Dear colleague,

On a hypercubic lattice of dimension $d$, the Hubbard model keeps both its kinetic and its interaction energy per site finite as $d\to\infty$ when the hopping amplitude is scaled as $t=t_*/\sqrt{2d}$ at fixed $t_*$. Its non-interacting density of states then becomes a Gaussian of variance $t_*^2$. I shall prove both statements for you and then match the Gaussian to a model $t_{2g}$ band.

## Premises and conventions

I take the lattice constant as the unit of length, so the sites $\mathbf r_j$ have integer coordinates. The lattice is periodic with $L$ sites along each of its $d$ axes, where $L$ is even and at least 6. There are $N=L^d$ sites, each with $2d$ nearest neighbours and one orbital. The Hamiltonian is

$$H=H_t+H_U=-t\sum_{j,\sigma}\sum_{l\in\mathrm{nb}(j)}c^\dagger_{j\sigma}c_{l\sigma}+U\sum_j n_{j\uparrow}n_{j\downarrow}.\tag{1}$$

Here $c_{j\sigma}$ annihilates an electron on site $j$ with spin $\sigma=\pm1$ (also written $\uparrow,\downarrow$), $n_{j\sigma}=c^\dagger_{j\sigma}c_{j\sigma}$, and $\mathrm{nb}(j)$ is the set of nearest neighbours of $j$. The hopping amplitude $t$ is positive and may depend on $d$. The repulsion $U\ge0$ is independent of $d$. Energies are counted from the on-site level.

The temperature is zero. The number of electrons is even and equal to $nN$ with $0<n<2$, so half filling is $n=1$. For a normalised state I define

$$K=\frac{\langle H_t\rangle}{N},\qquad D=\frac1N\sum_j\langle n_{j\uparrow}n_{j\downarrow}\rangle .$$

The kinetic energy per site is $K$, and the Hubbard energy per site is $UD$. Angle brackets denote quantum expectation values, and an overbar denotes an average over the Brillouin zone. Wherever a density of states appears, $L\to\infty$ is taken first, at fixed $d$, and $d\to\infty$ afterwards.

## The moments of the band fix the scale

Insert $c_{j\sigma}=N^{-1/2}\sum_{\mathbf k}e^{\mathrm i\mathbf k\cdot\mathbf r_j}c_{\mathbf k\sigma}$ into (1). The two neighbours along axis $a$ contribute $e^{\mathrm ik_a}+e^{-\mathrm ik_a}=2\cos k_a$, and the sum over sites conserves momentum. Hence

$$H_t=\sum_{\mathbf k,\sigma}\varepsilon_{\mathbf k}\,c^\dagger_{\mathbf k\sigma}c_{\mathbf k\sigma},\qquad \varepsilon_{\mathbf k}=-2t\sum_{a=1}^d\cos k_a .\tag{2}$$

The non-interacting density of states per site and per spin, normalised to one, is

$$\rho_d(\varepsilon)=\overline{\delta(\varepsilon-\varepsilon_{\mathbf k})}=\int_{-\pi}^{\pi}\prod_{a=1}^d\frac{dk_a}{2\pi}\;\delta(\varepsilon-\varepsilon_{\mathbf k}).$$

The measure is a product over the axes. You can therefore read $\rho_d$ as the probability density of a sum of $d$ independent, identically distributed variables $-2t\cos k_a$, with each $k_a$ uniform on $[-\pi,\pi]$.

The first four powers of $\cos k_a$ have the averages $0$, $1/2$, $0$ and $3/8$. The same values hold on the finite momentum grid, because the grid average of $e^{\mathrm i\ell k_a}$ vanishes for integers $0<|\ell|<L$, and $L\ge6$. The mean band energy is thus zero. In the square of (2), each product of two different axes averages to zero, which leaves $d$ equal terms:

$$\overline{\varepsilon_{\mathbf k}^2}=4t^2\cdot d\cdot\frac12=2d\,t^2 .$$

I define $t_*$ as the root-mean-square band energy, so that

$$t=\frac{t_*}{\sqrt{2d}},\qquad \overline{\varepsilon_{\mathbf k}^2}=t_*^2 .\tag{3}$$

For a single lattice, (3) is a definition. The scaling consists in holding $t_*$ fixed while $d$ grows, and it keeps the variance the same in every dimension.

We shall need the fourth moment as well. In the fourth power of (2), a term survives the average if all four factors belong to one axis or if they form two pairs on different axes. There are $d$ terms of the first kind and $3d(d-1)$ of the second, so

$$\overline{\varepsilon_{\mathbf k}^4}=16t^4\left[\frac{3d}{8}+\frac{3d(d-1)}{4}\right]=t_*^4\left(3-\frac{3}{2d}\right)<3t_*^4 .\tag{4}$$

The band edges are reached when all cosines equal $1$ or all equal $-1$, and they lie at $\mp2dt=\mp\sqrt{2d}\,t_*$. The bandwidth therefore diverges under the scaling, while the second and fourth moments stay bounded.

## The Gaussian limit

The central limit theorem applies to our sum of independent variables of finite variance and gives convergence of the integrated density of states. To obtain convergence of $\rho_d$ itself, I work with the characteristic function $\phi_d(s)$, where $s$ is a real variable with the dimension of an inverse energy. Independence turns it into a product:

$$\phi_d(s)=\overline{e^{\mathrm is\varepsilon_{\mathbf k}}}=\left[\int_{-\pi}^{\pi}\frac{dk}{2\pi}\,e^{-2\mathrm i ts\cos k}\right]^d=\left[J_0(x)\right]^d,\qquad x=2ts=t_*s\sqrt{\frac2d}.$$

The integral is the standard representation of the Bessel function $J_0$, whose series begins

$$J_0(x)=1-\frac{x^2}{4}+\frac{x^4}{64}-\dots$$

At fixed $s$ the argument $x$ tends to zero as $d^{-1/2}$. Taking the logarithm gives

$$\ln\phi_d(s)=d\left[-\frac{x^2}{4}+O(x^4)\right]=-\frac{t_*^2s^2}{2}+O\!\left(\frac1d\right),$$

so $\phi_d(s)$ converges at each $s$ to $\phi_\infty(s)=e^{-t_*^2s^2/2}$.

At large argument $|J_0(x)|$ is bounded by a constant times $|x|^{-1/2}$. For $d\ge3$ the function $\phi_d$ is therefore absolutely integrable, and the Fourier inversion theorem gives

$$\rho_d(\varepsilon)=\frac1{2\pi}\int_{-\infty}^{\infty}e^{-\mathrm is\varepsilon}\,\phi_d(s)\,ds .\tag{5}$$

To justify taking the limit under this integral, I split the range at $|x|=1$.

In the inner region, $|x|\le1$, the series of $J_0$ alternates with decreasing terms, so

$$0<J_0(x)\le1-\frac{x^2}{4}+\frac{x^4}{64}\le1-\frac{x^2}{5}\le e^{-x^2/5}.$$

Raising this to the power $d$ gives $0<\phi_d(s)\le e^{-2t_*^2s^2/5}$. The bound is integrable and independent of $d$. By the dominated convergence theorem, the integral of $|\phi_d-\phi_\infty|$ over the inner region tends to zero.

In the outer region, $|x|>1$, note that $J_0(x)$ is the average of a phase factor that is not constant, so its modulus is less than one. Since $J_0$ is also continuous and vanishes at infinity, there is a constant $\lambda<1$ with $|J_0(x)|\le\lambda$ throughout this region. With $ds=\sqrt{d/2}\;dx/t_*$ we find

$$\int_{|x|>1}|\phi_d(s)|\,ds\le\frac{\sqrt{d/2}}{t_*}\,\lambda^{d-3}\int_{-\infty}^{\infty}|J_0(x)|^3\,dx .$$

The last integral is finite, and $\sqrt d\,\lambda^{d-3}$ tends to zero. The integral of $\phi_\infty$ over the outer region also tends to zero, because its boundary $|s|=\sqrt{d/2}/t_*$ recedes to infinity.

The integral of $|\phi_d-\phi_\infty|$ over all $s$ thus vanishes in the limit. By (5), this integral divided by $2\pi$ bounds the difference between the two Fourier transforms at every energy. Completing the square in the transform of $\phi_\infty$, we obtain

$$\boxed{\;\rho_\infty(\varepsilon)=\lim_{d\to\infty}\rho_d(\varepsilon)=\frac{1}{\sqrt{2\pi}\,t_*}\exp\!\left(-\frac{\varepsilon^2}{2t_*^2}\right)\;}\tag{6}$$

with convergence uniform in $\varepsilon$. The Gaussian has variance $t_*^2$ and fourth moment $3t_*^4$, the limit of (4).

## The energies of the Fermi sea

At $U=0$ a ground state is the Fermi sea, in which the same $nN/2$ momenta of lowest energy are filled for both spins. With Fermi energy $\mu$, its filling and its kinetic energy $K_0$ are

$$n=2\int_{-\infty}^{\mu}\rho_d(\varepsilon)\,d\varepsilon,\qquad K_0=2\int_{-\infty}^{\mu}\varepsilon\,\rho_d(\varepsilon)\,d\varepsilon .$$

The receding band edges do not obstruct the limit. For any energy $A>0$, the region $|\varepsilon|>A$ has $1<\varepsilon^2/A^2$ and $|\varepsilon|<\varepsilon^2/A$. By (3), it contributes at most $2t_*^2/A^2$ to $n$ and at most $2t_*^2/A$ to $|K_0|$, in every dimension. On $|\varepsilon|\le A$ the convergence of $\rho_d$ is uniform. Letting first $d$ and then $A$ grow, we may replace $\rho_d$ by $\rho_\infty$ in both integrals. The Fermi energy at fixed $n$ converges too, since the integrated Gaussian is continuous and strictly increasing.

The first integral is an error function. For the second I use $\varepsilon\rho_\infty=-t_*^2\,d\rho_\infty/d\varepsilon$, which follows from (6). The results for $d\to\infty$ are

$$n=1+\operatorname{erf}\!\left(\frac{\mu}{\sqrt2\,t_*}\right),\qquad K_0=-2t_*^2\rho_\infty(\mu)=-\sqrt{\frac2\pi}\;t_*\,e^{-\mu^2/2t_*^2}.\tag{7}$$

For $0<n<2$ the Fermi energy is finite, so $K_0$ is finite and negative. At half filling $\mu=0$ and $K_0=-\sqrt{2/\pi}\,t_*$.

The Fermi sea is a product of a spin-up and a spin-down state, each of uniform density $n/2$. Its double occupancy therefore factorises, and its Hubbard energy is

$$UD_0=\frac{Un^2}{4}\tag{8}$$

in every dimension. This is the reason for leaving $U$ unscaled.

You can now see what other powers of $d$ would do. Suppose $t=t_0d^{-\gamma}$ with a constant $t_0$, so that $t_*=\sqrt2\,t_0\,d^{1/2-\gamma}$. The ratio $K_0/t_*$ depends on $n$ and $d$ but not on $t$, and by (7) it tends to a nonzero constant. For $\gamma<1/2$ the kinetic energy diverges while (8) stays fixed. For $\gamma>1/2$ it vanishes, and this includes the choice $\gamma=1$ that would hold the bandwidth constant. A finite, nonzero limit requires $\gamma=1/2$.

## Neither energy diverges in the interacting ground state

In an arbitrary state, let $\nu_{\mathbf k\sigma}=\langle c^\dagger_{\mathbf k\sigma}c_{\mathbf k\sigma}\rangle$, which lies between 0 and 1 by the Pauli principle. Because the mean band energy is zero, we may subtract $1/2$ from each occupation without changing $K$:

$$K=\sum_\sigma\overline{\varepsilon_{\mathbf k}\left(\nu_{\mathbf k\sigma}-\tfrac12\right)},\qquad |K|\le\overline{|\varepsilon_{\mathbf k}|}\le t_* .\tag{9}$$

The first inequality uses $|\nu_{\mathbf k\sigma}-1/2|\le1/2$ for each of the two spins. The second is the Cauchy–Schwarz inequality combined with (3).

Now take a ground state of (1). The Fermi sea minimises the kinetic energy at given electron number, so $K\ge K_0$, with $K_0$ evaluated on the same lattice. The variational principle, with the Fermi sea as trial state, gives $K+UD\le K_0+Un^2/4$. Since $D\ge0$, these two inequalities imply

$$K_0\le K\le K_0+\frac{Un^2}{4},\qquad 0\le UD\le\frac{Un^2}{4}.\tag{10}$$

By (9) and (10), both energies per site are bounded independently of $d$, at every filling and every finite $U$.

## Neither energy vanishes at half filling

For $n=1$ and $U>0$ I can also bound both energies away from zero. The first step is a trial state whose total energy is negative at every $U$.

Let $\mathbf Q=(\pi,\dots,\pi)$ and $\eta_j=e^{\mathrm i\mathbf Q\cdot\mathbf r_j}=\pm1$, which distinguishes the two sublattices. I choose the ground state of the auxiliary Hamiltonian $H_t-\Delta\sum_{j,\sigma}\sigma\eta_jn_{j\sigma}$, with a parameter $\Delta>0$. The staggered term couples $\mathbf k$ to $\mathbf k+\mathbf Q$, and $\varepsilon_{\mathbf k+\mathbf Q}=-\varepsilon_{\mathbf k}$. For each spin the problem separates into $N/2$ blocks

$$h=\varepsilon_{\mathbf k}\tau_z-\sigma\Delta\,\tau_x,$$

where $\tau_x$ and $\tau_z$ are Pauli matrices acting on the pair of momenta. The eigenvalues are $\pm E_{\mathbf k}$ with $E_{\mathbf k}=\sqrt{\varepsilon_{\mathbf k}^2+\Delta^2}$, and filling all lower levels gives $n=1$.

The projector on a lower level is $(1-h/E_{\mathbf k})/2$. In that level the kinetic term $\varepsilon_{\mathbf k}\tau_z$ has the expectation value $-\varepsilon_{\mathbf k}^2/E_{\mathbf k}$. The matrix $\tau_x$, which represents $\sum_j\eta_jn_{j\sigma}$, has the expectation value $\sigma\Delta/E_{\mathbf k}$. The state is invariant under translations that preserve the sublattices, so summing over the blocks gives

$$K_{\rm tr}=-\overline{\varepsilon_{\mathbf k}^2/E_{\mathbf k}},\qquad \langle n_{j\sigma}\rangle=\frac{1+\sigma\eta_jm}{2},\qquad m=\overline{\Delta/E_{\mathbf k}} .$$

The two spins are again independent, and hence $D_{\rm tr}=(1-m^2)/4$.

The function $f(y)=(y+\Delta^2)^{-1/2}$ is convex and decreasing for $y\ge0$. Jensen's inequality gives $m\ge\Delta f(t_*^2)$. Applied with the normalised weight $\varepsilon_{\mathbf k}^2/t_*^2$, it also gives $-K_{\rm tr}\ge t_*^2f\big(\overline{\varepsilon_{\mathbf k}^4}/t_*^2\big)$. With (4), these become

$$K_{\rm tr}\le-\frac{t_*^2}{\sqrt{\Delta^2+3t_*^2}},\qquad D_{\rm tr}\le\frac{t_*^2}{4(\Delta^2+t_*^2)} .$$

Choose $\Delta^2=U^2+t_*^2$ and write $R=\sqrt{U^2+4t_*^2}$. Then $K_{\rm tr}\le-t_*^2/R$. Since $\Delta^2+t_*^2\ge R^2/2$ and $U\le R$, we also have $UD_{\rm tr}\le t_*^2/(2R)$. By the variational principle, a ground state of (1) obeys

$$K\le K+UD\le-\frac{t_*^2}{2R}.\tag{11}$$

The second step shows that this kinetic energy forces a nonzero double occupancy. Define $b_{j\sigma}=-t\sum_{l\in\mathrm{nb}(j)}c_{l\sigma}$, so that $H_t=\sum_{j,\sigma}c^\dagger_{j\sigma}b_{j\sigma}$. The fermion anticommutation relations give

$$b_{j\sigma}b^\dagger_{j\sigma}+b^\dagger_{j\sigma}b_{j\sigma}=2d\,t^2=t_*^2 .$$

For a normalised state $\psi$, the vectors $b_{j\sigma}\psi$ and $b^\dagger_{j\sigma}\psi$ therefore have norms of at most $t_*$. Because $b_{j\sigma}$ contains no operator of site $j$, it anticommutes with $c^\dagger_{j\sigma}$ and commutes with $n_{j,-\sigma}$, and we can write

$$c^\dagger_{j\sigma}b_{j\sigma}=n_{j,-\sigma}c^\dagger_{j\sigma}\,b_{j\sigma}-b_{j\sigma}\,(1-n_{j,-\sigma})c^\dagger_{j\sigma}.$$

The squared norm of $c_{j\sigma}n_{j,-\sigma}\psi$ is the probability $D_j$ that site $j$ is doubly occupied. The squared norm of $(1-n_{j,-\sigma})c^\dagger_{j\sigma}\psi$ is the probability $P_j$ that it is empty. The Cauchy–Schwarz inequality, applied to each term, gives

$$|\langle c^\dagger_{j\sigma}b_{j\sigma}\rangle|\le t_*\left(\sqrt{D_j}+\sqrt{P_j}\right).$$

The site average of $D_j$ is $D$, and that of $P_j$ is $1-n+D$, which equals $D$ at half filling. Summing over the spins and using the concavity of the square root in the site average, we find $|K|\le4t_*\sqrt D$. Together with (9), (10) and (11), this gives

$$\boxed{\;\frac{t_*^2}{2R}\le-K\le t_*,\qquad \frac{U\,t_*^2}{64R^2}\le UD\le\frac U4\;}\tag{12}$$

for any ground state of (1) at half filling. The dimension enters these bounds through $t_*$ alone. At fixed $t_*$ and fixed $U>0$, both energies stay finite and bounded away from zero as $d\to\infty$.

The converse follows as well. If $t_*$ grows without bound, (12) makes $-K$ diverge. If $t_*$ tends to zero, so does $K$, and so does $UD$, since (11) implies $UD\le-K$. At half filling and fixed $U>0$, the two energies thus stay finite and bounded away from zero if and only if $\sqrt{2d}\,t$ stays between two positive constants.

## A model $t_{2g}$ band matched by its second moment

For the illustration I take a model of a cubic oxide metal: a simple cubic lattice with three $t_{2g}$ orbitals, $xy$, $yz$ and $zx$, on each site. All its parameters are assumed, so the numbers below belong to the model. Each orbital hops to the like orbital on the four neighbours in its own plane, with an assumed amplitude $t$ of 0.3 eV. I set the hopping along the third axis to zero, as well as all hopping and interaction between different orbitals. Within an orbital the assumed repulsion $U$ is 3 eV. The assumed number of electrons per site is 1, shared equally, so that each orbital has $n=1/3$.

The $xy$ orbital then has the dispersion $-2t(\cos k_x+\cos k_y)$, and the other two follow by permuting the axes. With amplitudes $t_a$ that depend on the axis, the calculation leading to (3) gives the variance $2\sum_at_a^2$. Here two axes contribute, so the matching condition is

$$t_*^2=4t^2,$$

and $t_*$ is 0.600 eV. Equal hopping along all three axes would instead give $t_*=\sqrt6\,t$, or 0.735 eV, so you must count the neighbours to which the orbital is connected.

To compare the Gaussian with the lattice, I need the Fermi sea of this dispersion. For a Fermi energy in the lower half of the band, put $u=-\mu/(2t)$, with $0<u<2$. The occupied states satisfy $\cos k_x+\cos k_y>u$. In the first quadrant they fill the region $0\le k_x\le k_m$, $0\le k_y\le p(k_x)$, where $k_m=\arccos(u-1)$ and $p(k)=\arccos(u-\cos k)$. The quadrant has area $\pi^2$, and by symmetry the two cosines contribute equally to the energy. Integrating over $k_y$ and counting both spins gives, per orbital,

$$n=\frac{2}{\pi^2}\int_0^{k_m}p(k)\,dk,\qquad K_0=-\frac{8t}{\pi^2}\int_0^{k_m}\sin p(k)\,dk .\tag{13}$$

I solve the first relation of (13) for the lattice and the first relation of (7) for the Gaussian, both at $n=1/3$, and evaluate the corresponding $K_0$. The last two rows of the table are energies per site, summed over the three orbitals.

| Quantity | Model $t_{2g}$ band | Matched Gaussian |
|---|---|---|
| Root-mean-square energy (eV) | 0.600 | 0.600 |
| Fourth moment divided by $t_*^4$ | 9/4 | 3 |
| Band edges (eV) | ±1.20 | none |
| Fermi energy at $U=0$ (eV) | −0.651 | −0.580 |
| Kinetic energy of the Fermi sea, $3K_0$ (eV) | −0.912 | −0.899 |
| Hubbard energy of the Fermi sea, $3UD_0$ (eV) | 0.250 | 0.250 |

Relative to the lattice values, the Gaussian differs by 1.4 percent in the kinetic energy and by 11 percent in the Fermi energy.

The energy $\varepsilon$ runs along the horizontal axis of the figure, where I compare the density of states of one $t_{2g}$ orbital at $t$ = 0.3 eV with the Gaussian (6) of the same $t_*$ = 0.600 eV. Although the variances agree, the lattice band has a sharp peak at its centre and ends in steps at ±1.20 eV, whereas the Gaussian is smooth and has tails beyond these edges. The vertical lines mark the two Fermi energies at $n=1/3$, of which the lattice value is the lower.

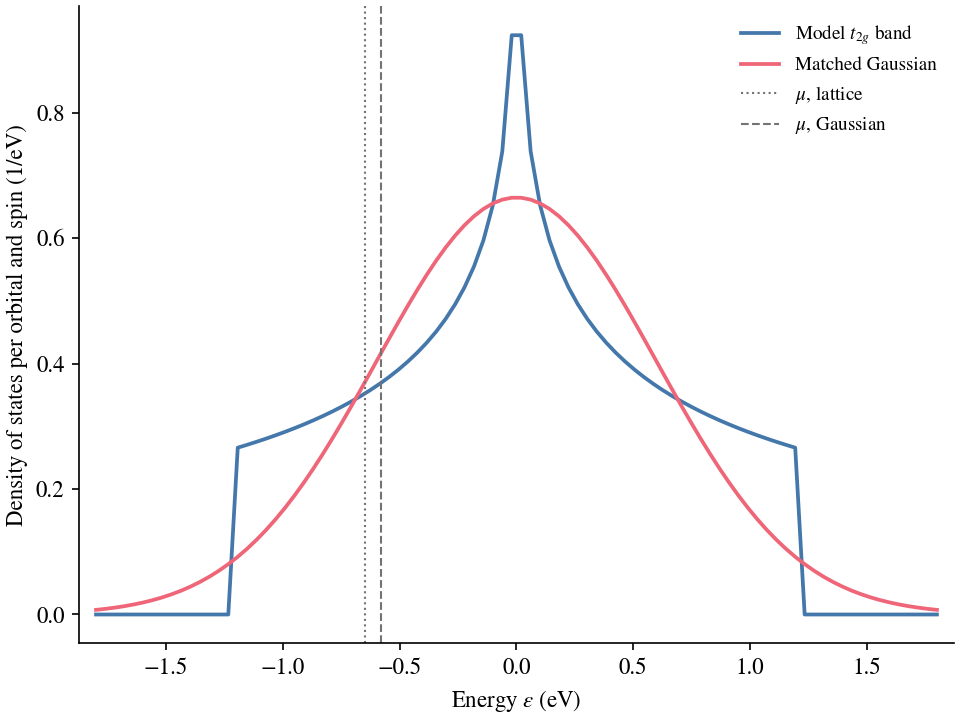

The three orbitals are uncoupled, so (10) applies to each of them in the interacting ground state at these occupations. The Hubbard energy per site is then at most 0.250 eV, and the kinetic energy per site of the model lies between −0.912 eV and −0.662 eV. If you give each orbital a hypercubic lattice of growing dimension at the same $t_*$, its bandwidth diverges, but the bound on the Hubbard energy is unchanged and the limits on the kinetic energy tend to −0.899 eV and −0.649 eV.